# Reading a convergence rate off an ellipse

To apply $g=\sqrt f$, the square root of the Fermi function, to a Hamiltonian $H$, one can expand it in Chebyshev polynomials $T_m$ on an interval $[a,b]$ that holds the spectrum. Here the interval comes from guaranteed bounds for a plane-wave model with a fixed potential of Gaussian wells. Panel (a) is pure geometry in the complex energy plane; the markers in panel (b) are sums of numerically computed coefficients $c_m$. One number, $\kappa$, can be measured in both.

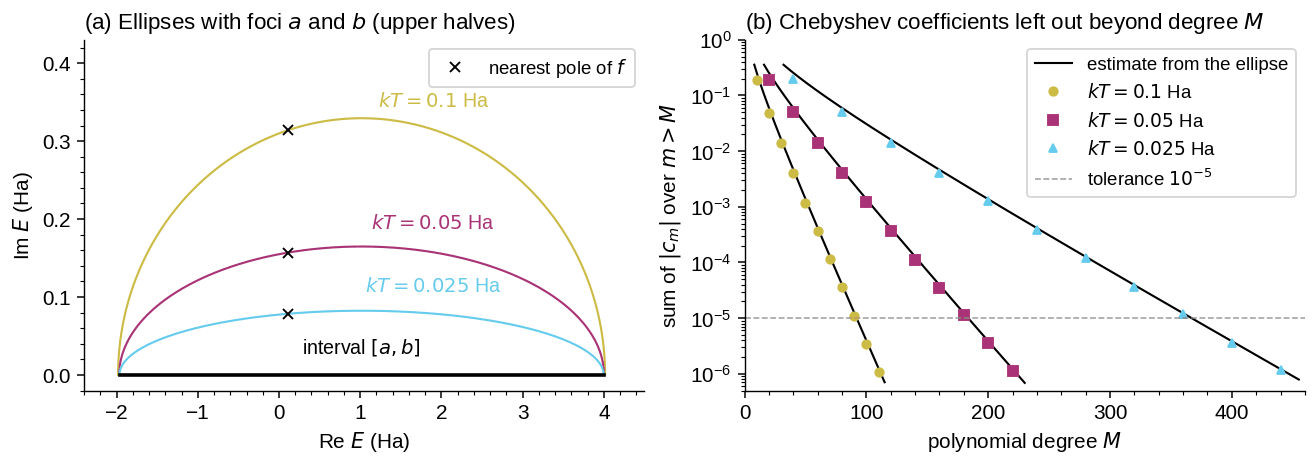

## Two measurements of $\kappa$

**From the ellipse.** The poles of $f$ are branch points of $g$, and the ellipse through the nearest one limits the region where $g$ is analytic. With $h=(b-a)/2$, its semi-minor axis is $h\sinh\kappa\approx h\kappa$, and the coefficients decay as $e^{-m\kappa}$, apart from a slow prefactor and an oscillation. So read the top of the ellipse, not the height of the cross. For magenta, the top is near 0.165 Ha and $h\approx3.0$ Ha:

$$\kappa\approx\frac{0.165}{3.0}=0.055 .$$

Mind the axes: the vertical scale is greatly stretched, and these ellipses are really slivers. That is why $\sinh\kappa\approx\kappa$ is safe.

**From the tail.** The sum beyond degree $M$ goes as $M^{-1/2}e^{-M\kappa}$, so multiply each ordinate by $\sqrt M$ before taking a slope. The magenta squares at $M=100$ and $220$ lie near $1.2\times10^{-3}$ and $1.1\times10^{-6}$:

$$\kappa\approx\frac{1}{120}\ln\frac{1.2\times10^{-3}\sqrt{100}}{1.1\times10^{-6}\sqrt{220}}=0.055 .$$

A length in hartree, divided by another, has returned a decay rate per polynomial degree. Without the $\sqrt M$ factors the slope would come out at 0.058.

## Using the link

Find the degree at which the magenta squares cross the dashed line and multiply it by $\kappa$. The product is about 10, and it belongs to the tolerance, not to the temperature. Now measure the top of the light blue ellipse, divide by $h$, and divide 10 by the result. This predicts where the triangles cross the same line; check it in panel (b). Since $|T_m|\le1$, that degree guarantees the tolerance everywhere on $[a,b]$.

The ellipse also answers a question for which no tail is drawn: what if the same potential held many more electrons, so that the chemical potential $\mu$ rose to 3 Ha, at the same $kT$ and on the same interval? Slide the magenta cross horizontally to $\mathrm{Re}\,E=3$ Ha. It now lies outside its old ellipse, so the new one must be taller and the decay faster. For such flat ellipses the required degree changes by the height of the old curve at 3 Ha divided by the height of the cross: a factor of just under four fifths. Chebyshev polynomials resolve energy more finely near the ends of the interval, and the curve's descent toward the axis shows by how much.